A pyroelectric detector absorbs a fixed energy, and its noise is the full equilibrium charge fluctuation. The map gives its signal-to-noise merit $M$ in a mean-field Landau model of a single-domain ferroelectric, with rough parameters near those of Sn₂P₂S₆; only the quartic coefficient $b$ varies. Choose a dashed line that keeps $M>1.95$ for each job:

- **A:** 0.02–0.2 K below the transition
- **B:** 0.1–0.7 K below it

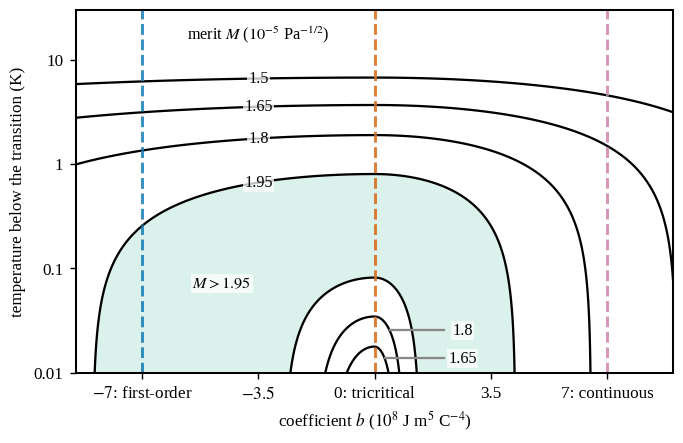

**Job A.** Follow each line upwards through the range. Only blue stays in the shading throughout.

**Job B.** Blue leaves the shading partway through this range. Orange stays inside, so the tricritical crystal wins.

**Where does orange peak?** Warming also costs excess heat capacity $TR^2$, where $R$ is the pyroelectric coefficient over the square root of the susceptibility. Thus

$$M=\frac{R}{C_0+TR^2},$$

with $C_0$ the heat capacity at fixed polarization. With $T$ nearly constant, $M$ is symmetric in $\ln R$ about $TR^2=C_0$. On orange, $R\propto t^{-1/4}$, with $t$ the distance below the transition, so the peak is the geometric mean of the two shading edges:

$$t\approx\sqrt{0.08\times0.8}\approx0.25\ \text{K}.$$

Closer in, excess heat outweighs the growing $R$. Along the bottom edge, even pink beats orange.